The Meir–Wingreen current formula, worked through on a two-site defect

The Meir–Wingreen formula gives the steady current through a small, possibly interacting region in terms of that region's Green's functions. This page derives the formula and its two limits, the Landauer form and the proportional-coupling form. It then solves a model of two defect orbitals in a thin oxide between two metal electrodes. We find the model's current by matching wave functions, without Green's functions, and compare it with each general statement.

1. Premises and conventions

A central region with orthonormal orbitals n lies between a left and a right electrode, α = L, R. The index n includes spin, and k runs over the states of both electrodes. The Hamiltonian is

H = H_C + Σ_k ε_k c_k† c_k + Σ_kn (τ_kn c_k† d_n + τ_kn* d_n† c_k).   (1)

We use four premises.

• The electrodes are non-interacting and exchange electrons with the centre through the tunnelling amplitudes τ_kn. There is no direct tunnelling between L and R.
• H_C is built from the operators d_n and d_n†. It may contain any interaction that conserves the number of electrons in the centre.
• In the remote past the three parts were uncorrelated, and electrode α was in equilibrium with Fermi function f_α(E) and chemical potential μ_α.
• A steady state has been reached, so that two-time functions depend on the time difference and the charge of the centre is constant.

The elementary charge e is positive. With N_α the electron number of electrode α, we define I_α = −e d⟨N_α⟩/dt. A positive I_L thus means that electrons flow from the left electrode into the centre. The bias V is defined by μ_L − μ_R = eV.

The retarded and lesser Green's functions of the centre are

G^r_nm(t) = −iθ(t)⟨d_n(t) d_m†(0) + d_m†(0) d_n(t)⟩,
G^<_nm(t) = i⟨d_m†(0) d_n(t)⟩.

They are evaluated with the full H. Transforms are taken in energy, G(E) = ∫(dt/ħ) exp(iEt/ħ) G(t), and the advanced function is G^a(E) = G^r(E)†. We also use two Hermitian matrices,

A = i(G^r − G^a),   ρ = −iG^<.

The spectral function A is normalised so that ∫A dE/2π is the unit matrix. The matrix ρ is the occupied part of the spectrum, with ∫ρ_nm dE/2π = ⟨d_m† d_n⟩.

2. The general formula

The tunnelling term is the one part of (1) that does not commute with N_α. Heisenberg's equation gives

I_α = (ie/ħ) Σ (τ_kn ⟨c_k† d_n⟩ − τ_kn* ⟨d_n† c_k⟩) = (2e/ħ) Re Σ τ_kn G^<_nk(t = 0),   (2)

where the sums run over n and over the states k of electrode α, and G^<_nk(t) = i⟨c_k†(0) d_n(t)⟩.

Because the electrodes are non-interacting, the mixed function on the Keldysh contour is a convolution of the full function of the centre with the function g_k of the uncoupled electrode. Langreth's rule for its lesser part gives

G^<_nk(E) = Σ_m τ_km* (G^r_nm g_k^< + G^<_nm g_k^a),

with g_k^< = 2πi f_α δ(E − ε_k) and g_k^a = 1/(E − ε_k − i0). The sums over k collect into the electrode self-energy, the matrix Σ_α with elements Σ_k τ_km* g_k τ_kn. Define the width matrix of electrode α by

(Γ_α)_mn = 2π Σ_k τ_km* τ_kn δ(E − ε_k).

Then Σ_α^< = i f_α Γ_α, Σ_α^a = Λ_α + iΓ_α/2 and Σ_α^r = Λ_α − iΓ_α/2. The Hermitian level shift Λ_α is the principal-value part of the sum. Equation (2) becomes

I_α = (2e/ħ) Re ∫(dE/2π) Tr[G^r Σ_α^< + G^< Σ_α^a].   (3)

Since G^< is anti-Hermitian, Tr[G^< Λ_α] is imaginary and drops out. Twice the real part of the remaining terms is i f_α Tr[Γ_α(G^r − G^a)] + i Tr[Γ_α G^<]. The result is the Meir–Wingreen formula,

I_α = (ie/ħ) ∫(dE/2π) Tr[Γ_α (G^< + f_α (G^r − G^a))]
    = (e/h) ∫dE Tr[Γ_α (f_α A − ρ)].   (4)

The second line compares the actual occupied spectrum ρ with f_α A, the spectral function filled according to the Fermi function of electrode α. When the whole system is in equilibrium, the fluctuation–dissipation theorem gives ρ = f_α A, and the current vanishes. In a steady state, charge conservation gives I_L = −I_R, and we call this common value I.

3. The two limits

Non-interacting centre. Let H_C be bilinear, with one-particle matrix H₀. Assume that no bound state survives the coupling, so that the initial occupation of the centre is forgotten. The Dyson equation gives G^r = (E − H₀ − Σ_L^r − Σ_R^r)⁻¹. The difference of the inverses of G^r and G^a is i(Γ_L + Γ_R). This identity and the Keldysh equation G^< = G^r (Σ_L^< + Σ_R^<) G^a give

A = G^r (Γ_L + Γ_R) G^a,   ρ = G^r (f_L Γ_L + f_R Γ_R) G^a.   (5)

In f_L A − ρ the terms containing Γ_L cancel, and (4) takes the Landauer form

I = (e/h) ∫dE (f_L − f_R) T(E),   T = Tr[Γ_L G^r Γ_R G^a].   (6)

Proportional coupling. Now allow interactions, but require Γ_L(E) = λΓ_R(E) with one positive constant λ for all energies. Since I_L = −I_R, we may write I = (I_L − λI_R)/(1 + λ). In this combination ρ is multiplied by Γ_L − λΓ_R, which is zero. What remains is

I = (e/h) ∫dE (f_L − f_R) [λ/(1 + λ)] Tr[Γ_R A].   (7)

Where the inverse exists, the weight λΓ_R/(1 + λ) equals Γ_L(Γ_L + Γ_R)⁻¹Γ_R. For one level the widths are numbers, and the current per spin direction is

I = (e/ħ) ∫(dE/2π) (f_L − f_R) [Γ_L Γ_R/(Γ_L + Γ_R)] A(E).   (8)

In (7) and (8), A is the spectral function of the coupled, interacting centre at the applied bias.

4. The model and its direct solution

With a single orbital, two constant, spin-independent widths are automatically proportional. Two orbitals are therefore the smallest centre on which constant, spin-independent widths can fail to be proportional.

Our model defect has two sites in the oxide, each with one orbital of energy ε, joined by a hopping amplitude −b with b > 0:

H₀ = [ ε, −b ; −b, ε ],

where the semicolon separates the rows. The even orbital g, with components (1, 1)/√2, has energy ε_g = ε − b. The odd orbital u, with components (1, −1)/√2, has energy ε_u = ε + b. We assume that H₀ does not change with bias and that the oxide has no other conducting path. From here on, matrices and transmissions refer to one spin direction, and currents include a factor 2 for spin.

Each electrode is one channel of constant velocity v. We unfold it onto a line z, with waves arriving from z < 0 and leaving toward z > 0, so that its Hamiltonian is −iħv ∂/∂z. It couples at z = 0, with real strength C_α, to a normalised combination w_α of the two orbitals. Its density of states per unit length is 1/(2πħv), which gives

Γ_α = γ_α w_α w_α†,   γ_α = C_α²/(ħv).

We take the band to be infinitely wide and symmetric. Then Λ_α = 0, and the wave function at z = 0 is the mean of its values on the two sides.

Let a_α and o_α be the incoming and outgoing amplitudes, each multiplied by √(ħv), and let φ be the vector of amplitudes on the defect. The Schrödinger equation, integrated across z = 0 and written on the defect, reads

o_α = a_α − i√γ_α w_α†φ,
(E − H₀)φ = Σ_α √γ_α w_α (a_α + o_α)/2.   (9)

Because φ†(E − H₀)φ is real, these equations imply |o_L|² + |o_R|² = |a_L|² + |a_R|². The scattering matrix is therefore unitary, and the probability of crossing is the same in both directions. It equals |o_R|² for a_L = 1 and a_R = 0. Each channel delivers f_α dE/h electrons per unit time and spin in the interval dE. Counting them gives the direct result

I = (2e/h) ∫dE (f_L − f_R) |o_R|².   (10)

For the closed-form currents we take zero temperature, measure energies from the unbiased Fermi level, and set μ_L = eV/2 and μ_R = −eV/2. The integral then runs from μ_R to μ_L.

5. Sites in series: the Landauer limit

Let the defect axis point across the oxide, so that site 1 couples to the left electrode and site 2 to the right one. Then w_L = (1, 0) and w_R = (0, 1). Take equal widths γ_L = γ_R = γ, and write κ = γ/2 and x = E − ε.

Wave matching. With a_L = 1 and a_R = 0, eliminating the outgoing amplitudes from (9) leaves

(x + iκ)φ₁ + bφ₂ = √γ,
bφ₁ + (x + iκ)φ₂ = 0.

With D = (x + iκ)² − b², the solution has φ₂ = −b√γ/D and o_R = iγb/D. Hence

|o_R|² = γ²b²/|D|² = 4κ²b²/(P₊P₋),   P± = (x ± b)² + κ².   (11)

The denominator can also be written as (x² + κ² − b²)² + 4κ²b². For b > κ the transmission therefore reaches 1 at x = ±√(b² − κ²).

Green's functions. The inverse of E − H₀ + i(Γ_L + Γ_R)/2 is

G^r = (1/D) [ x + iκ, −b ; −b, x + iκ ].

The matrix Γ_L picks out the 11 element in (4), and (5) gives

A₁₁ = γ(x² + κ² + b²)/|D|²,
ρ₁₁ = γ[f_L (x² + κ²) + f_R b²]/|D|².

The Meir–Wingreen integrand is γ(f_L A₁₁ − ρ₁₁) = (f_L − f_R)γ²b²/|D|². The Landauer trace is γ²|G^r₁₂|² = γ²b²/|D|². Both agree with (10) and (11) at every energy.

Current on the bond. By Heisenberg's equation, the hopping term carries electrons from site 1 to site 2 at the rate (2b/ħ) Im⟨d₁†d₂⟩ per spin. From (5),

Im ρ₂₁ = γκb (f_L − f_R)/|D|².

Multiplying by 2b/ħ, integrating over dE/2π and including the factor 2e gives (10) again. The current on the internal bond thus equals the current at the contact, in sign and in size.

Closed form. The partial fractions

1/(P₊P₋) = [(x + 2b)/P₊ − (x − 2b)/P₋]/[4b(b² + κ²)]

show that the transmission (11) has the antiderivative

F(x; b, κ) = [κb/(b² + κ²)] × [(κ/2) ln(P₊/P₋) + b arctan((x + b)/κ) + b arctan((x − b)/κ)].   (12)

The series current is

I_s = (2e/h) [F(μ_L − ε; b, κ) − F(μ_R − ε; b, κ)].   (13)

As V → ∞ the logarithm vanishes at both ends and each arctangent changes by π. The current saturates at (eγ/ħ) × 4b²/(4b² + γ²).

The two width matrices of this arrangement are not proportional, and the product Γ_L(Γ_L + Γ_R)⁻¹Γ_R is the zero matrix. Used as the weight in (7), it would give no current, whereas (13) is positive for V > 0. The premise of proportionality is therefore needed even for a non-interacting centre.

6. Sites in parallel: both limits at once

Now let the defect axis lie in the plane of the oxide, with both sites coupled equally to each electrode: w_L = w_R = (1, 1)/√2. The widths γ_L and γ_R may differ, and their sum is written Γ. The couplings are proportional, with λ = γ_L/γ_R. The odd orbital is orthogonal to w_L and w_R and drops out of the transport problem, which leaves the even orbital as a one-level centre.

For a_L = 1 and a_R = 0, equations (9) give the amplitude φ_g = √γ_L/(E − ε_g + iΓ/2) and o_R = −i√γ_R φ_g. Therefore

|o_R|² = γ_L γ_R/[(E − ε_g)² + Γ²/4].   (14)

The Green's function of the even orbital and its spectral function are

g₀ = 1/(E − ε_g + iΓ/2),   A = Γ|g₀|².

The Landauer trace is γ_L γ_R|g₀|², and the factor multiplying f_L − f_R in (8) is γ_L γ_R A/Γ. Both equal (14). For a level at energy ε_g, the current is

I₁(ε_g) = [2eγ_L γ_R/(πħΓ)] × [arctan(2(μ_L − ε_g)/Γ) − arctan(2(μ_R − ε_g)/Γ)].   (15)

It saturates at (2e/ħ)γ_L γ_R/Γ.

The same limit can be read from (4). Equation (5) gives ρ = A(γ_L f_L + γ_R f_R)/Γ. With f_L = 1 and f_R = 0 at all energies, the occupation per spin is γ_L/Γ. Equation (4) then gives (2e/ħ)γ_L(1 − γ_L/Γ), which is the saturation value of (15).

7. Adding an interaction: the limits separate

Keep the parallel arrangement and add to H_C a repulsion between the two orbitals,

U N_g N_u,

where N_g and N_u count the electrons of both spins in the even and the odd orbital. This is the model's whole interaction. The operator N_u commutes with H, so its distribution is fixed by the initial state. We prepare the odd orbital with one electron, of either spin, with probability p, and empty with probability 1 − p.

Direct solution. In the sector N_u = 0 the even orbital is a non-interacting level at ε_g. In the sector N_u = 1 it is a non-interacting level at ε_g + U. Wave matching applies to each sector, and the mean current is

I_U = (1 − p) I₁(ε_g) + p I₁(ε_g + U).   (16)

Green's functions. These are expectation values, so they too are averages over the sectors. With g₁ = 1/(E − ε_g − U + iΓ/2), the even orbital has

G^r = (1 − p)g₀ + p g₁,   A = Γ[(1 − p)|g₀|² + p|g₁|²].   (17)

In each sector ρ is the spectral function times (γ_L f_L + γ_R f_R)/Γ, so the same relation holds for the averages. The integrand of (4) is then

γ_L(f_L A − ρ) = (f_L − f_R) γ_L γ_R A/Γ,

which is the integrand of (8). Integrating the two Lorentzians in (17) gives (16). The Meir–Wingreen formula and its proportional-coupling form both reproduce the direct solution of the interacting model.

The Landauer trace, evaluated with the interacting G^r, is γ_L γ_R|G^r|². To compare it with the true integrand, use

(1 − p)|g₀|² + p|g₁|² − |G^r|² = p(1 − p)|g₀ − g₁|²

together with g₁ − g₀ = U g₀ g₁. The difference is

γ_L γ_R A/Γ − γ_L γ_R|G^r|² = γ_L γ_R p(1 − p) U² |g₀|² |g₁|².   (18)

It is positive for U ≠ 0 and 0 < p < 1. The relation A = G^r (Γ_L + Γ_R) G^a in (5), on which the derivation of (6) rests, does not hold for this centre.

The right side of (18) has the shape of (11), with b replaced by U/2, κ by Γ/2, and the midpoint at ε_m = ε_g + U/2. For U > 0, the Landauer trace therefore misses the current

ΔI = (2e/h) [4γ_L γ_R p(1 − p)/Γ²] × [F(μ_L − ε_m; U/2, Γ/2) − F(μ_R − ε_m; U/2, Γ/2)].   (19)

As V → ∞, both terms I₁ in (16) reach the same saturation value, and the missed fraction tends to

ΔI/I_U → 2p(1 − p)U²/(U² + Γ²).   (20)

8. Numbers

All parameters are assumed, and the results belong to the model. We take ε = 40 meV and b = 20 meV, which puts the even orbital at 20 meV and the odd one at 60 meV. The series arrangement has γ = 10 meV. The parallel arrangement has γ_L = 5 meV and γ_R = 15 meV, and its interacting version has U = 50 meV and p = 0.25.

In series, the transmission (11) is 0.0260 at the unbiased Fermi level and reaches 1 at 20.6 meV and 59.4 meV. In parallel and without interaction, the transmission (14) is 0.150 at the Fermi level and peaks at 4γ_L γ_R/Γ² = 0.75.

The table lists currents in nA. Its columns are the series current (13), the parallel current without interaction (15), the interacting current (16), and the value I_U − ΔI that the Landauer trace assigns to the interacting model.

V (mV) | I_s | I₁(ε_g) | I_U | I_U − ΔI
20 | 58.4 | 269.4 | 208.0 | 180.3
80 | 1143.3 | 1460.2 | 1128.7 | 861.6
160 | 2268.4 | 1671.7 | 1586.4 | 1031.2
400 | 2290.6 | 1767.0 | 1765.1 | 1175.2
∞ | 2291.0 | 1825.6 | 1825.6 | 1235.4

At V = 160 mV, numerical integration of the general formula (4) gives 2268.4 nA for the series arrangement and 1586.4 nA for the interacting parallel one. Both agree with the closed forms in the table. At the same bias the Landauer trace falls short of the interacting current by 35.0 %, and by (20) the shortfall tends to 32.3 % at infinite bias.

The interacting current I_U joins the non-interacting I₁(ε_g) at large bias, while the Landauer value I_U − ΔI stays below I_U and levels off too low. The figure shows this by plotting the four currents of the table against V, at zero temperature and with the same parameters, including U = 50 meV and p = 0.25. The vertical lines mark where μ_L crosses the levels of the two sectors, ε_g at V = 40 mV and ε_g + U at V = 140 mV.

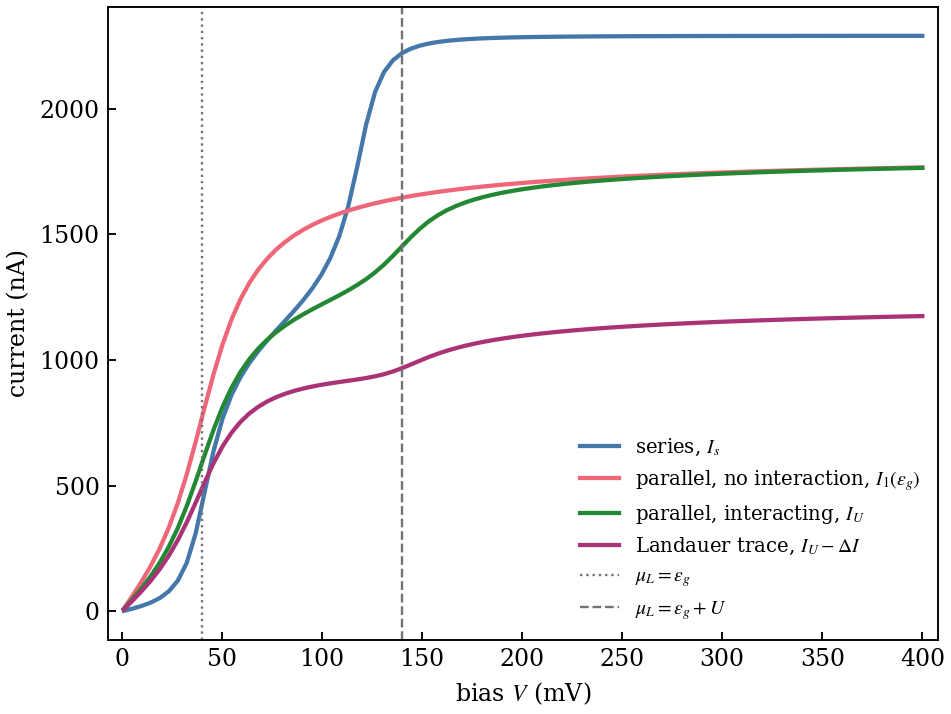

Formula (4) thus gives the directly computed current in all three cases. The series defect meets the premise of (6) and violates that of (7). With the decoupled odd orbital left out, the non-interacting parallel defect meets both. The interacting parallel defect meets the premise of (7) and violates that of (6).